# Self-induced drift in a CCD gate: the neglected diffusion

## 1. Model and conventions

- One gate, $0\le x\le L$. Blocked end at $x=0$ (no flux), ideal sink at $x=L$ (density zero).
- $n(x,t)$: electrons per area. $q>0$: elementary charge. $\mu>0$: constant mobility.
- Local, constant capacitance $C$ per area: the channel potential is $\phi=\phi_0-qn/C$ with uniform $\phi_0$.
- $N(t)$: electrons under the gate per unit width, $N=\int_0^L n\,dx$.
- The electron drift velocity is $\mu\,\partial_x\phi=-(\mu q/C)\,\partial_x n$.

The particle flux toward the sink, with diffusion constant $D$, is
$$
j=-\frac{\mu q}{C}\,n\,\partial_x n-D\,\partial_x n .
$$

**The assumption under study:** the second term is dropped. Everything else in the model stays.

## 2. Result without diffusion

Continuity, $\partial_t n=-\partial_x j$, gives
$$
\partial_t n=\frac{\mu q}{2C}\,\partial_x^2 (n^2).
$$

Set $\xi=x/L$, $u=1+t/t_0$ and try $n=n_m\,g(\xi)/u$, with $g(0)=1$, $g'(0)=0$, $g(1)=0$. Both sides scale as $u^{-2}$, which leaves
$$
\tfrac12 (g^2)''=-\lambda g,\qquad \lambda=\frac{CL^2}{\mu q n_m t_0}.
$$

Multiply by $(g^2)'$ and integrate from the blocked end:
$$
\left[(g^2)'\right]^2=\frac{8\lambda}{3}\,(1-g^3).
$$

Put $g=\sin^{2/3}\varphi$, with $\varphi=0$ at the sink and $\varphi=\pi/2$ at the blocked end. Then
$$
-d\xi=\sqrt{\frac{2}{3\lambda}}\;\sin^{1/3}\!\varphi\,d\varphi .
$$

The total length in $\xi$ is 1, and $\int_0^{\pi/2}\sin^{1/3}\varphi\,d\varphi=\beta/2$ with $\beta=B(2/3,1/2)$. Hence
$$
\lambda=\frac{\beta^2}{6},\qquad t_0=\frac{6\,C L^2}{\beta^2\mu q n_m},\qquad \frac{N(t)}{N(0)}=\frac1u=\frac{1}{1+t/t_0}.
$$

Numerically $\beta=$ 2.587 and $6/\beta^2=$ 0.896.

Averages over the gate follow from the same substitution:
$$
\langle g^p\rangle=\int_0^1 g^p\,d\xi=\frac{B\!\left(\frac{p+2}{3},\frac12\right)}{\beta},\qquad \langle g\rangle=\frac{2}{\beta},\qquad \langle g^3\rangle=\frac47 .
$$

## 3. Diffusion restored: a shifted density

Take nondegenerate electrons at temperature $T$, so that the Einstein relation $D=\mu k_BT/q$ holds. The flux becomes
$$
j=-\frac{\mu q}{C}\,(n+n_T)\,\partial_x n,\qquad n_T=\frac{C k_BT}{q^2}.
$$

Since $n_T$ is constant, $m=(n+n_T)/n_m$ obeys the pure drift equation:
$$
\lambda\,\partial_u m=\tfrac12\,\partial_\xi^2 (m^2).
$$

Diffusion has moved into the side conditions. With
$$
\varepsilon=\frac{n_T}{n_m}=\frac{k_BT/q}{q n_m/C},
$$
they read:

- sink: $m=\varepsilon$, hence $m^2=\varepsilon^2$;
- blocked end: $\partial_\xi m=0$;
- start, with the same initial packet as before: $m=g+\varepsilon$ at $u=1$.

The small parameter is the thermal voltage over the initial self-induced potential difference along the gate.

## 4. First-order equation

Insert $m=g/u+\varepsilon\,\delta(\xi,u)$ and keep terms linear in $\varepsilon$:
$$
\lambda\,u\,\partial_u\delta=\partial_\xi^2(g\delta),\qquad \delta(\xi,1)=1 .
$$

At the sink $m^2$ has no linear term, so $g\delta=0$ there. At the blocked end $\partial_\xi(g\delta)=0$.

**Modes.** Seek $\delta=\delta_k(\xi)\,u^{-\kappa_k}$, so that $(g\delta_k)''=-\lambda\kappa_k\delta_k$. From the parametric form of $g$,
$$
(g^{2+3j})''=-\lambda(2+3j)\left[(1+2j)\,g^{1+3j}-2j\,g^{3j-2}\right].
$$

So the operator takes $g$ times a polynomial of degree $k$ in $g^3$ into the same class. The highest power fixes the eigenvalue:
$$
\kappa_k=(3k+2)(2k+1)=2,\;15,\;40,\dots
$$

The first two modes are $\delta_0=g$ and $\delta_1=g\,(1-\tfrac{13}{10}g^3)$.

**Orthogonality.** Two integrations by parts, with $g\delta_k=0$ at the sink and $(g\delta_k)'=0$ at the blocked end, give $\langle g\,\delta_j\delta_k\rangle=0$ for $j\ne k$. Polynomials in $g^3$ are dense in the corresponding weighted space, so the modes represent the initial value $\delta=1$.

**Slowest mode.** Its amplitude is
$$
c_0=\frac{\langle g\cdot g\cdot 1\rangle}{\langle g\cdot g^2\rangle}=\frac{\langle g^2\rangle}{\langle g^3\rangle}=\frac{7\,B(4/3,1/2)}{4\beta},
$$
numerically 1.138.

**Faster modes.** Let $h(u)$ be their summed contribution to $\langle\delta\rangle$. Each decays at least as fast as $u^{-15}$. The Cauchy–Schwarz inequality with weight $g$, applied to the functions $1$ and $1/g$, gives
$$
|h(u)|\le u^{-15}\sqrt{\langle g\rangle\langle g^{-1}\rangle}.
$$

The square root is 1.12.

## 5. The correction to the decay law

The electron number follows from $n=n_m(m-\varepsilon)$. Divide by $N(0)=n_mL\langle g\rangle$:
$$
\frac{N(t)}{N(0)}=\frac1u+\varepsilon\left[\frac{c_0}{u^2}-\frac{\beta}{2}+\frac{\beta}{2}h(u)\right]+\dots
$$

For $u\ge2$ the $h$ term is less than one thousandth of the other two together: this holds at $u=2$, and for larger $u$ the bound on $h$ falls while the magnitude of the rest grows. Drop it. The correction relative to the hyperbolic law is then
$$
\boxed{\,r(u)=\varepsilon\left(\frac{c_0}{u}-\frac{\beta u}{2}\right)\,},\qquad u=1+\frac{t}{t_0}\ge2 .
$$

**Sign.** $r<0$. Diffusion runs down the same density gradient as the self-induced drift, so fewer electrons remain.

**Growth.** The magnitude of $r$ rises with time. The drift term in $j$ scales with the density squared, the diffusion term with the density. As the packet thins, the ratio of thermal voltage to remaining potential difference becomes $\varepsilon u$. The expansion requires $\varepsilon u\ll1$.

**Near the sink.** There $g^2\approx(2\beta/3)(1-\xi)$. The leading density $g/u$ falls to $\varepsilon$ at
$$
1-\xi=\frac{3\varepsilon^2u^2}{2\beta}.
$$
Closer to the sink the expansion of $m$ fails point by point. The densities in this layer are of order $\varepsilon$ and its width is of order $\varepsilon^2$, so at fixed $u$ it changes $N$ in third order and leaves $r$ intact.

## 6. Size in a buried channel with one third of the oxide capacitance

Model system, at 300 K:

- assumed relative permittivity of the gate oxide 4, assumed thickness 60 nm, which fix $C_{ox}$;
- effective capacitance $C=C_{ox}/3$, taken as independent of $n$;
- assumed initial density at the blocked end $n_m=$ 2 × 10¹¹ cm$^{-2}$;
- assumed gate length 10 µm and mobility 1000 cm$^2$/(V s).

Derived quantities:

- potential difference $qn_m/C=$ 1.63 V;
- thermal voltage $k_BT/q=$ 25.9 mV;
- shift $n_T=$ 3.17 × 10⁹ cm$^{-2}$;
- parameter $\varepsilon=$ 0.0159;
- decay time $t_0=$ 0.550 ns.

| $u$ | $t$ (ns) | $N/N(0)$, drift alone | $N/N(0)$, first order | $r$ (%) | $\varepsilon u$ |
|---|---|---|---|---|---|
| 2 | 0.550 | 0.500 | 0.484 | −3.20 | 0.0317 |
| 5 | 2.20 | 0.200 | 0.180 | −9.91 | 0.0794 |
| 10 | 4.95 | 0.100 | 0.0796 | −20.4 | 0.159 |

**Time budget.** Let $p$ be the tolerated relative error of the hyperbolic law. Setting $-r=p$ gives a quadratic equation for $u$, with the positive root
$$
u_p=\frac{p+\sqrt{p^2+2\beta c_0\varepsilon^2}}{\beta\varepsilon}.
$$

For $p=$ 5 % the model gives $u_p=$ 2.75, that is $t=$ 0.966 ns. To first order, the hyperbolic law exceeds this tolerance after that time.

## 7. What the factor one third does

Compare with a channel that has the full $C_{ox}$ and the same $n_m$, $L$, $\mu$ and $T$.

**At equal $u$.** $\varepsilon\propto C$, so $r$ in the buried channel is one third of the value for $C_{ox}$.

**At equal clock time.** $t_0\propto C$ as well, so the buried channel has reached a larger $u$. Combine the two definitions:
$$
\frac{\varepsilon}{t_0}=\frac{\beta^2D}{6L^2},\qquad
r=-\frac{\beta^3}{12}\frac{Dt}{L^2}-\varepsilon\left(\frac{\beta}{2}-\frac{c_0}{u}\right).
$$

The first term does not contain $C$. The capacitance enters through the second term, whose magnitude stays below $\varepsilon\beta/2$.

At $t=$ 4.95 ns the buried channel has $u=10$ and $r=$ −20.4 %. The channel with $C_{ox}$ has $u=4$ and $r=$ −23.3 %.

The lower capacitance therefore reduces the correction by a factor of three at a given stage of the decay, but by the smaller factor 1.14 at this given time. The faster drift has brought the buried channel to a larger $u$ by then, and $|r|/\varepsilon$ grows with $u$, which offsets part of the gain from the smaller $\varepsilon$.

At every time shown, the curve for $C_{ox}$ lies below the one for $C_{ox}/3$, and both lie below the term of $r$ that does not contain $C$. Plotted is the first-order correction $r$ against clock time, from where both channels have passed $u=2$, with $n_m=$ 2 × 10¹¹ cm$^{-2}$, $L=$ 10 µm, $\mu=$ 1000 cm$^2$/(V s), $T=$ 300 K and the oxide of the model system held fixed.

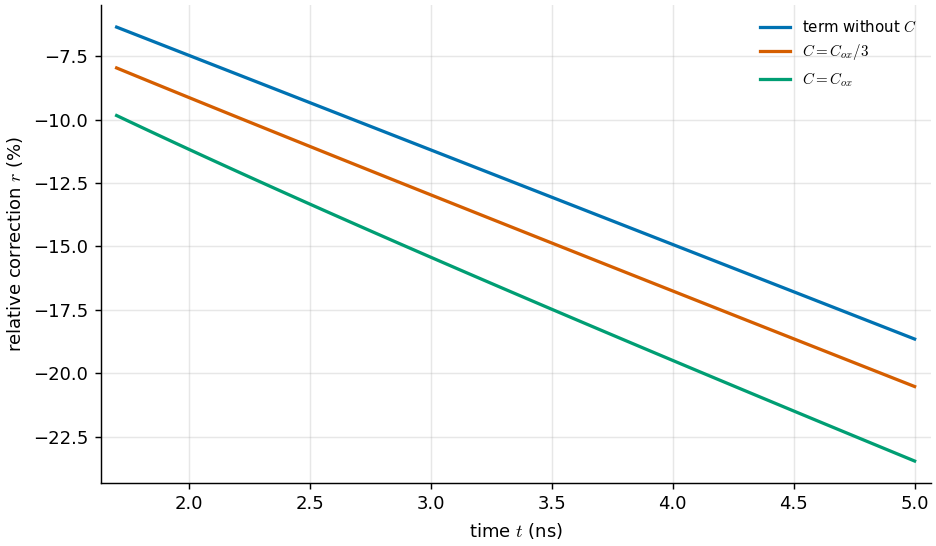

